\section*{Margin comments on the $\hbar^2$ correction in a model of liquid nitrogen}

The comments concern $N$ identical particles of mass $m$ in a periodic volume $V$, with density $\rho=N/V$, temperature $T$ and $\beta=1/(k_BT)$. Exchange is left out. The potential energy $U$ does not depend on $m$, and $\langle\cdot\rangle$ is the classical canonical average. Through order $\hbar^2$,
\begin{equation}
\delta\equiv\frac{A-A_{\rm cl}}{N}=\frac{\hbar^2\beta^2}{24m}\langle F^2\rangle=\frac{\hbar^2\beta}{24m}\,C,\qquad C=\langle\nabla_1^2U\rangle ,
\label{eq:main}
\end{equation}
where $\mathbf F=-\nabla_1U$ is the total force on one particle.

\paragraph{Beside ``$1/24$''.}
Write the partition function as an integral over closed paths of imaginary-time length $\beta\hbar$. Split each path into its time average $\mathbf R_i$ and a deviation $\boldsymbol\xi_i$ whose time average is zero. For free particles the deviation is Gaussian, with frequencies $\omega_k=2\pi k/(\beta\hbar)$, and each Cartesian component has the variance
\begin{equation}
\langle\xi^2\rangle=\sum_{k\neq0}\frac{1}{\beta m\omega_k^2}
=\frac{\beta\hbar^2}{2\pi^2m}\sum_{k=1}^{\infty}\frac1{k^2}=\frac{\hbar^2\beta}{12m}.
\label{eq:var}
\end{equation}
Expand $U$ about the points $\mathbf R_i$, taking it to be smooth there. The linear term vanishes in the time average. The quadratic term contributes half the variance times the curvature, so $U$ is replaced by $U+(\hbar^2\beta/24m)\sum_i\nabla_i^2U$. The classical average of the added term is $N\delta$.

A harmonic oscillator with $x=\beta\hbar\omega$ checks the factor: its free energy $k_BT\ln[2\sinh(x/2)]$ exceeds the classical $k_BT\ln x$ by $k_BT\,x^2/24$ in leading order.

\paragraph{Beside ``force squared equals curvature''.}
The integral of $\nabla_1\cdot(e^{-\beta U}\nabla_1U)$ over the periodic volume is zero, because $e^{-\beta U}$ removes the flux at particle contacts. Carrying out the derivative gives
\begin{equation}
\langle F^2\rangle=k_BT\,\langle\nabla_1^2U\rangle .
\end{equation}
For a pair potential $u(r)$ the right-hand average is
\begin{equation}
C=\rho\int g(r)\,\nabla^2u(r)\,d^3r ,
\end{equation}
where $\rho g(r)$ is the mean density at distance $r$ from a given particle. The function $g$ depends on $T$ and $\rho$, but not on $m$.

\paragraph{Beside ``the same term is the kinetic energy''.}
The mass enters the Hamiltonian through $p^2/2m$, so the mean kinetic energy is $K=-m\,(\partial A/\partial m)_{T,V}$. The classical free energy contains $-\tfrac32Nk_BT\ln m$, and $\delta$ is proportional to $1/m$. Hence
\begin{equation}
\frac KN=\frac32k_BT+\delta .
\label{eq:kin}
\end{equation}

\paragraph{Beside ``proportional to $1/T$''.}
The explicit factor $\beta$ gives the temperature dependence at fixed $C$, but $C$ itself changes with the state. A model shows by how much. Let the particles be spherical, with an assumed pair repulsion $u=\epsilon(\sigma/r)^{12}$, and let cohesion be an energy that depends on $N$ and $V$ alone and therefore exerts no force on a particle. Then $\nabla^2u=12\cdot11\,\epsilon\sigma^{12}/r^{14}$. With lengths measured in units of $\rho^{-1/3}$, the Boltzmann factor depends on the state through $\Gamma=\rho\sigma^3(\beta\epsilon)^{1/4}$, so that
\begin{equation}
C=k_BT\,\rho^{2/3}\,\varphi(\Gamma).
\label{eq:scale}
\end{equation}
Assume further that $\varphi$ is a power of $\Gamma$ over the range considered, and write $C\propto T^{s}$ at fixed density. Equation~\eqref{eq:scale} then fixes the density exponent as well:
\begin{equation}
C\propto T^{s}\rho^{\lambda},\qquad \lambda=\frac{14}{3}-4s .
\label{eq:exp}
\end{equation}
Two limits check this relation. Particles at rest on a lattice have $s=0$ and $\lambda=14/3$, as $r^{-14}$ with $r\propto\rho^{-1/3}$ requires. At low density $g=e^{-\beta u}$ gives $s=11/12$, and then $\lambda=1$, as the single factor $\rho$ requires.

\paragraph{Question.}
The model liquid has $T=$ 77 K and $m=$ 28 amu, the mass of a nitrogen molecule. Its mean curvature $C=$ 550 meV/\AA$^2$ and its exponent $s=$ 0.3 are assumed. How do $\delta$ and $K/N$ respond to each of these changes, made separately from the reference state?
\begin{enumerate}
\item[(a)] A heavier isotopic molecule, $m=$ 30 amu, at the same $T$ and $\rho$.
\item[(b)] Heating to 90 K at the same density.
\item[(c)] Compression at the same temperature, with the density multiplied by 1.05.
\item[(d)] Heating to 90 K together with a compression that keeps $\Gamma$ fixed.
\end{enumerate}

\paragraph{Answer by reasoning.}
By the derivation of \eqref{eq:main}, $\delta$ is half the path variance \eqref{eq:var} times the mean curvature. Each change acts on one or both of these factors.

(a) The path variance falls as $1/m$ and the curvature stays the same. Both $\delta$ and $K/N$ fall.

(b) The path variance falls as $1/T$, while closer encounters raise the curvature as $T^s$. Since $s<1$, the fall in variance prevails and $\delta\propto T^{s-1}$ falls. The classical term in \eqref{eq:kin} rises, so $K/N$ is subject to two opposite changes, and their sizes decide its sign.

(c) The path variance stays the same and the curvature rises as $\rho^\lambda$. Both $\delta$ and $K/N$ rise, although the classical kinetic energy is unchanged at fixed $T$.

(d) At fixed $\Gamma$, equation~\eqref{eq:scale} makes $C$ proportional to $T\rho^{2/3}$. The factor $T$ cancels the factor $1/T$ in the path variance and leaves $\delta\propto\rho^{2/3}$. Fixed $\Gamma$ means $\rho\propto T^{1/4}$, hence
\begin{equation}
\delta\propto T^{1/6},\qquad \frac{\delta}{k_BT}\propto T^{-5/6}.
\end{equation}
Heating now raises $\delta$ but lowers its ratio to $k_BT$. The value of $s$ does not enter.

\paragraph{Answer by calculation.}
Equations \eqref{eq:main} and \eqref{eq:exp} combine into
\begin{equation}
\frac{\delta'}{\delta}=\frac{m}{m'}\left(\frac{T'}{T}\right)^{s-1}\left(\frac{\rho'}{\rho}\right)^{\lambda},
\end{equation}
where primes mark the changed state. Here $\lambda=$ 3.47, and in case (d) the density ratio is 1.040.

\begin{center}
\begin{tabular}{lcccc}
State & $\delta'/\delta$ & $\delta'$ (meV) & $\delta'/(k_BT')$ & $K'/N$ (meV)\\
\hline
reference & 1 & 0.516 & 0.0777 & 10.47\\
(a) heavier & 0.933 & 0.481 & 0.0725 & 10.43\\
(b) hotter & 0.897 & 0.462 & 0.0596 & 12.10\\
(c) denser & 1.18 & 0.611 & 0.0920 & 10.56\\
(d) hotter and denser & 1.03 & 0.529 & 0.0682 & 12.16
\end{tabular}
\end{center}

The signs agree with the reasoning. In case (b) the classical term prevails: $K/N$ rises while $\delta$ falls.

Temperature $T'$ is varied from 77 K to 90 K in the figure, which shows $\delta'$ at fixed $\Gamma$, at fixed density and at fixed $C$, with $m=$ 28 amu, $s=$ 0.3 and the reference curvature $C=$ 550 meV/\AA$^2$ at 77 K. At fixed density $\delta'$ falls more slowly than the factor $1/T'$ alone would give, and at fixed $\Gamma$ it rises slightly.

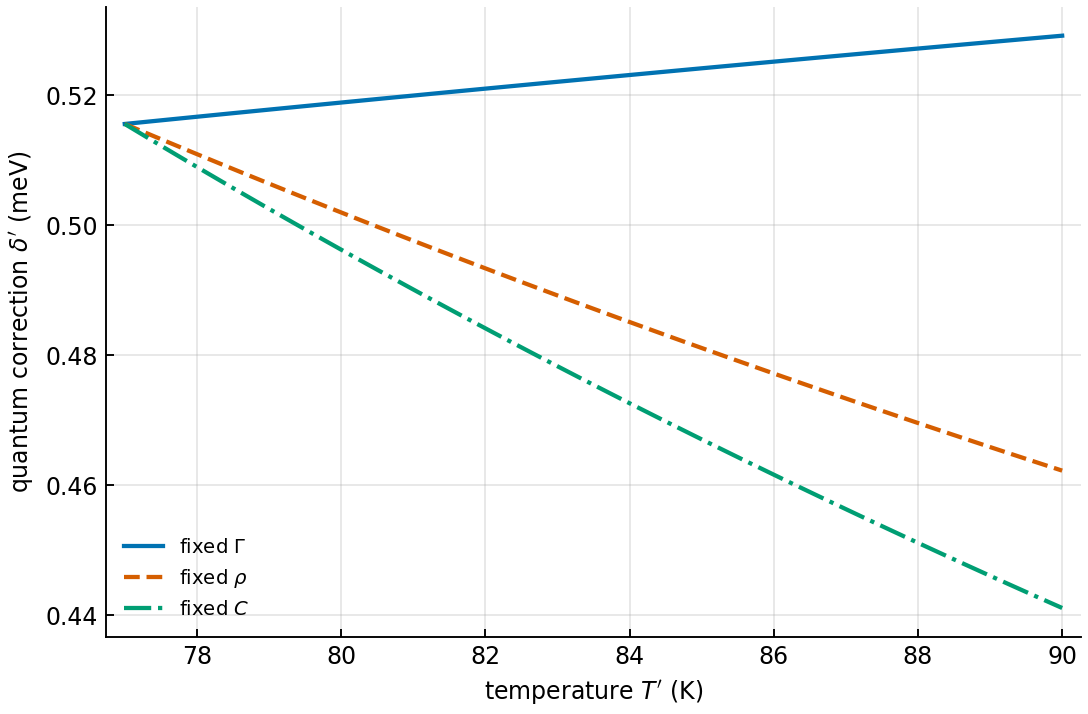

\paragraph{Beside case (a): which free energy falls?}
The substitution also changes $A_{\rm cl}$, through its momentum integral. Per particle, $A_{\rm cl}$ falls by $\tfrac32k_BT\ln(m'/m)=$ 0.687 meV and $\delta$ falls by 0.0344 meV. The classical kinetic energy $\tfrac32k_BT$ does not depend on mass, so the fall in $K/N$ equals the fall in $\delta$.

\paragraph{Beside cases (b) and (c): which change is stronger?}
The density ratio in (c) is closer to one than the temperature ratio in (b), yet (c) changes $\delta$ by the larger fraction. The exponents explain this: $\lambda$ exceeds $1-s$ by the factor 4.95.